# Spin-orbit variance of a transition array: what do spectators change?

The array $4p^6\,4d^3 \to 4p^5\,4d^4$ of Tb$^{26+}$ moves one electron from $4p$ to $4d$ while five $4p$ and three $4d$ electrons look on. The aim is the spin-orbit part of its variance.

## The claim and its conventions

Take a jump $l\to l'$ with $l'=l\pm1$. The lower configuration has $n\ge 1$ electrons in shell $l$ and $m$ in shell $l'$, with at least one vacancy in $l'$. Angular momenta are in units of $\hbar$. The spin-orbit operator is

$$H_{so}=\sum_k \zeta_{(k)}\,\mathbf l_k\cdot\mathbf s_k ,$$

with constant $\zeta$ in shell $l$ and $\zeta'$ in shell $l'$, the same in both configurations. Write $a=l(l+1)$ and $b=l'(l'+1)$. The claim is

$$\boxed{V_{so}=\tfrac14\left[a\zeta^2+b\zeta'^2-(a+b-2)\,\zeta\zeta'\right]}$$

for every allowed $n$ and $m$.

Each line, of energy $E_B-E_A$, is weighted by its electric-dipole line strength, summed over all states and over the three dipole components $D_q$. Both configurations are pure, and $H=G+H_{so}$, where $G$ holds all spin-free terms. Inserting complete sets of eigenstates gives

$$\sum_{AB}(E_B-E_A)^2|\langle B|D_q|A\rangle|^2=\mathrm{Tr}\,W_q^\dagger W_q,\qquad W_q=[H,D_q],$$

with the trace over the lower configuration.

**Predict:** do products of $G$ and $H_{so}$ survive in this trace?

They do not. Rotate all spins and leave the orbital parts alone. $G$, $D_q$ and the trace are unchanged, while each $\mathbf s_k$ turns. Averaged over all rotations, a term linear in $\mathbf s_k$ is zero. The same argument removes $H_{so}$ from the mean line energy. The variance is therefore a part from $G$ plus

$$V_{so}=\frac{\sum_q\mathrm{Tr}\,[H_{so},D_q]^\dagger[H_{so},D_q]}{\sum_q\mathrm{Tr}\,D_q^\dagger D_q}.$$

Two routes now evaluate this ratio.

## Route A: commutators

**Step 1: remove the spectators.** Let $a_i^\dagger$ create an electron in spin-orbital $i$ of shell $l$, and $b_\alpha^\dagger$ one in spin-orbital $\alpha$ of shell $l'$. With one-electron matrices $h=\zeta\,\mathbf l\cdot\mathbf s$, $h'=\zeta'\,\mathbf l'\cdot\mathbf s$ and $d_q$,

$$H_{so}=\sum_{ij}h_{ij}a_i^\dagger a_j+\sum_{\alpha\beta}h'_{\alpha\beta}b_\alpha^\dagger b_\beta,\qquad D_q=\sum_{\alpha i}(d_q)_{\alpha i}\,b_\alpha^\dagger a_i .$$

**Predict:** is $[H_{so},D_q]$ a one-electron or a two-electron operator?

The basic commutators are $[b_\alpha^\dagger b_\beta,b_\gamma^\dagger a_i]=\delta_{\beta\gamma}b_\alpha^\dagger a_i$ and $[a_i^\dagger a_j,b_\gamma^\dagger a_k]=-\delta_{ik}b_\gamma^\dagger a_j$. Hence

$$[H_{so},D_q]=\sum_{\alpha i}(w_q)_{\alpha i}\,b_\alpha^\dagger a_i,\qquad w_q=h'd_q-d_qh ,$$

which is a one-electron operator.

**Step 2: reduce the trace.** Let $X=\sum x_{\alpha i}b_\alpha^\dagger a_i$ for any matrix $x$. Its singular value decomposition supplies new orthonormal spin-orbitals within each shell, in which $X=\sum_k s_k\tilde b_k^\dagger\tilde a_k$. In $\mathrm{Tr}\,X^\dagger X$ the terms with two different $k$ change occupations and have zero trace. Each remaining term contributes $s_k^2$ times a number $K$, equal for all $k$ because spin-orbitals of one shell can be relabelled. So

$$\mathrm{Tr}\,X^\dagger X=K\sum_k s_k^2=K\,\mathrm{tr}\,x^\dagger x .$$

$K$ depends on $n$ and $m$, but it multiplies numerator and denominator alike:

$$V_{so}=\frac{\sum_q\mathrm{tr}\,w_q^\dagger w_q}{T},\qquad T=\sum_q\mathrm{tr}\,d_q^\dagger d_q .$$

The spectators have gone. What remains is a one-electron problem.

**Step 3: the squares.** Expanding,

$$\mathrm{tr}\,w_q^\dagger w_q=\mathrm{tr}\,d_q^\dagger h'^2d_q+\mathrm{tr}\,h\,d_q^\dagger d_q h-2\,\mathrm{Re}\,\mathrm{tr}\,d_q^\dagger h'd_qh .$$

Both $\sum_q d_q^\dagger d_q$ and $\sum_q d_qd_q^\dagger$ are rotational scalars that leave spin alone, so each is a multiple of the identity in its shell. The first two terms, divided by $T$, are therefore the plain shell averages of $h'^2$ and $h^2$. Since $\mathrm{tr}(s_is_j)=\tfrac12\delta_{ij}$ over the two spin states, the average of $h^2$ is

$$\frac{\zeta^2\cdot\tfrac12\,a(2l+1)}{2(2l+1)}=\frac{a\zeta^2}{4},$$

and likewise that of $h'^2$ is $b\zeta'^2/4$.

**Step 4: the cross term.** The spin trace leaves the orbital operator $\sum_i l'_i\,d_q\,l_i$.

**Predict:** which property of $d_q$ evaluates it without any matrix elements?

The dipole is a vector, so $\sum_i[l_i,[l_i,d_q]]=1(1+1)\,d_q=2d_q$. Operators to the left of $d_q$ act in shell $l'$, those to the right in shell $l$. Written out,

$$b\,d_q+a\,d_q-2\sum_i l'_i\,d_q\,l_i=2d_q
\quad\Rightarrow\quad
\sum_i l'_i\,d_q\,l_i=\frac{a+b-2}{2}\,d_q .$$

The spin trace gives a factor $\tfrac12$, whereas $T$ contains the full spin trace, 2. Thus

$$\frac1T\sum_q\mathrm{tr}\,d_q^\dagger h'd_qh=\frac{\zeta\zeta'}{4}\cdot\frac{a+b-2}{2}=\frac{(a+b-2)\,\zeta\zeta'}{8}.$$

Multiplying by $-2$ and adding the squares gives the boxed result.

## Route B: counting determinants and weighing lines

**Step 1: choose a basis.** Evaluate the trace in Slater determinants built from the states $|l\,j\,m_j\rangle$ and $|l'\,j'\,m_j'\rangle$. In this basis $H_{so}$ is diagonal, and its value is a sum of one-electron energies $e_j$ and $e'_{j'}$.

**Predict:** an electron moves from $i$ to $\alpha$. By how much does the spin-orbit energy change?

By $e'_\alpha-e_i$, because every spectator contributes equally before and after. The move has strength $\sum_q|(d_q)_{\alpha i}|^2$. It is possible in each lower determinant with $i$ filled and $\alpha$ empty, and their number is

$$K=\binom{4l+1}{n-1}\binom{4l'+1}{m}.$$

This is the same for every pair $(i,\alpha)$. For $4p^6\,4d^3$ it equals 84. The relative weights are therefore those of a single electron.

**Step 2: find the weights.** Take $l'=l+1$. There are at most three lines, since a vector operator cannot join $j=l-\tfrac12$ to $j'=l+\tfrac32$. For $l=0$ the level $j=l-\tfrac12$ is absent, and its line has weight $w_1=0$. The total strength leaving a spin-orbital is the same throughout shell $l$, and the total arriving is the same throughout shell $l'$, by rotational invariance and the spin independence of the dipole.

**Predict:** can these two sum rules fix all three weights?

They can. All strength leaving $j=l-\tfrac12$ goes into one line, and all strength reaching $j'=l+\tfrac32$ comes from one line. With total weight 1,

$$w_1=\frac{l}{2l+1},\qquad w_3=\frac{l+2}{2l+3},\qquad w_2=1-w_1-w_3=\frac{1}{(2l+1)(2l+3)} .$$

**Step 3: add the energies.** From $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-l(l+1)-\tfrac34]$:

| Line | Weight | $e'$ | $e$ |
|---|---|---|---|
| $l-\tfrac12\to l+\tfrac12$ | $w_1$ | $-\tfrac12(l+2)\zeta'$ | $-\tfrac12(l+1)\zeta$ |
| $l+\tfrac12\to l+\tfrac12$ | $w_2$ | $-\tfrac12(l+2)\zeta'$ | $\tfrac12 l\zeta$ |
| $l+\tfrac12\to l+\tfrac32$ | $w_3$ | $\tfrac12(l+1)\zeta'$ | $\tfrac12 l\zeta$ |

The level with $j=l+\tfrac12$ has total weight $(l+1)/(2l+1)$, so

$$\langle e^2\rangle=\frac{\zeta^2}{4}\,\frac{(l+1)l^2+l(l+1)^2}{2l+1}=\frac{l(l+1)\zeta^2}{4}=\frac{a\zeta^2}{4}.$$

The same sum in shell $l'$ gives $\langle e'^2\rangle=b\zeta'^2/4$. For the product,

$$\langle ee'\rangle=\frac{\zeta\zeta'}{4}\,\frac{l(l+2)\left[4(l+1)^2-1\right]}{(2l+1)(2l+3)}=\frac{l(l+2)}{4}\,\zeta\zeta' .$$

For $l'=l+1$, $a+b-2=2l(l+2)$, so $\langle ee'\rangle=(a+b-2)\zeta\zeta'/8$. Then $\langle(e'-e)^2\rangle=\langle e'^2\rangle+\langle e^2\rangle-2\langle ee'\rangle$ is the boxed result. For $l'=l-1$, exchange the two shells: strengths and squared energy differences are unchanged, and the formula is symmetric.

## Apply it to the terbium array

**Predict:** what are $a$ and $b$ for $4p\to4d$?

They are $a=2$ and $b=6$, so

$$V_{so}=\tfrac12\left(\zeta_{4p}^2+3\zeta_{4d}^2-3\zeta_{4p}\zeta_{4d}\right).$$

For a model of the array, assume $\zeta_{4p}=$ 25 eV and $\zeta_{4d}=$ 4 eV. The one-electron lines are then:

| Line | Weight | Spin-orbit shift (eV) |
|---|---|---|
| $p_{1/2}\to d_{3/2}$ | $1/3$ | 19 |
| $p_{3/2}\to d_{3/2}$ | $1/15$ | −18.5 |
| $p_{3/2}\to d_{5/2}$ | $3/5$ | −8.50 |

Their weighted mean is zero, and their root-mean-square shift is $\sqrt{V_{so}}=$ 13.7 eV. With the same two constants, $4p^6\,4d^m\to4p^5\,4d^{m+1}$ has this spin-orbit width for every $m$ from 0 to 9.

The plot below shows the spin-orbit width $\sqrt{V_{so}}$ against $\zeta_{4d}$ at fixed $\zeta_{4p}=$ 25 eV, with and without the cross term in $\zeta_{4p}\zeta_{4d}$. Without that term the width would only grow with $\zeta_{4d}$. With it, the width first falls, reaches a minimum at $\zeta_{4d}=\zeta_{4p}/2$, and then rises again.

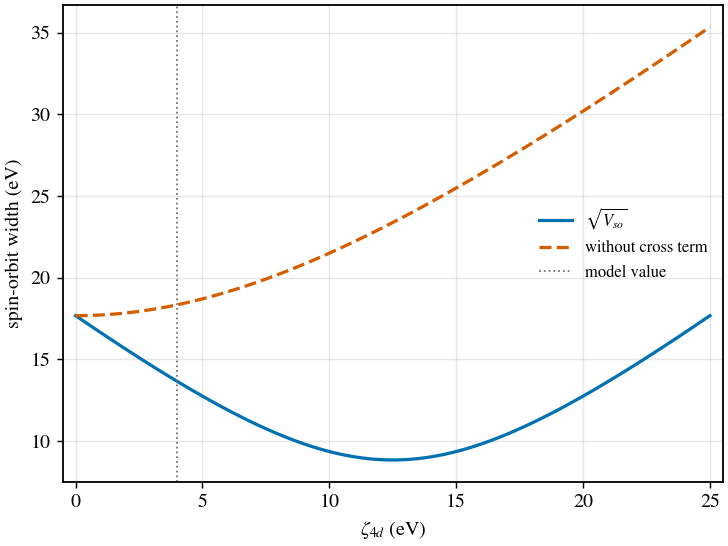

## What each route assumes

**Both routes** use pure configurations, a spin-free $G$, one-electron spin-orbit coupling, a spin-independent dipole, and line-strength weights summed over the whole array. Both also need $\zeta$ and $\zeta'$ to be the same in the two configurations. If $\zeta'$ were larger by $\delta$ in the upper one, the energy difference would gain $\delta\,\mathbf l\cdot\mathbf s$ for each $l'$ spectator, and the cancellation would be lost.

**Route A** uses the freedom to choose new spin-orbitals within each shell, and the vector character of the dipole. The latter enters the cross term through the number $2=1(1+1)$. For a spin-independent transition operator of rank $k$, the same steps replace $a+b-2$ by $a+b-k(k+1)$.

**Route B** uses a basis in which the spin-orbit operator is diagonal, and the dipole rule $l'=l\pm1$. That rule leaves at most three lines, few enough for the two sum rules to fix every weight.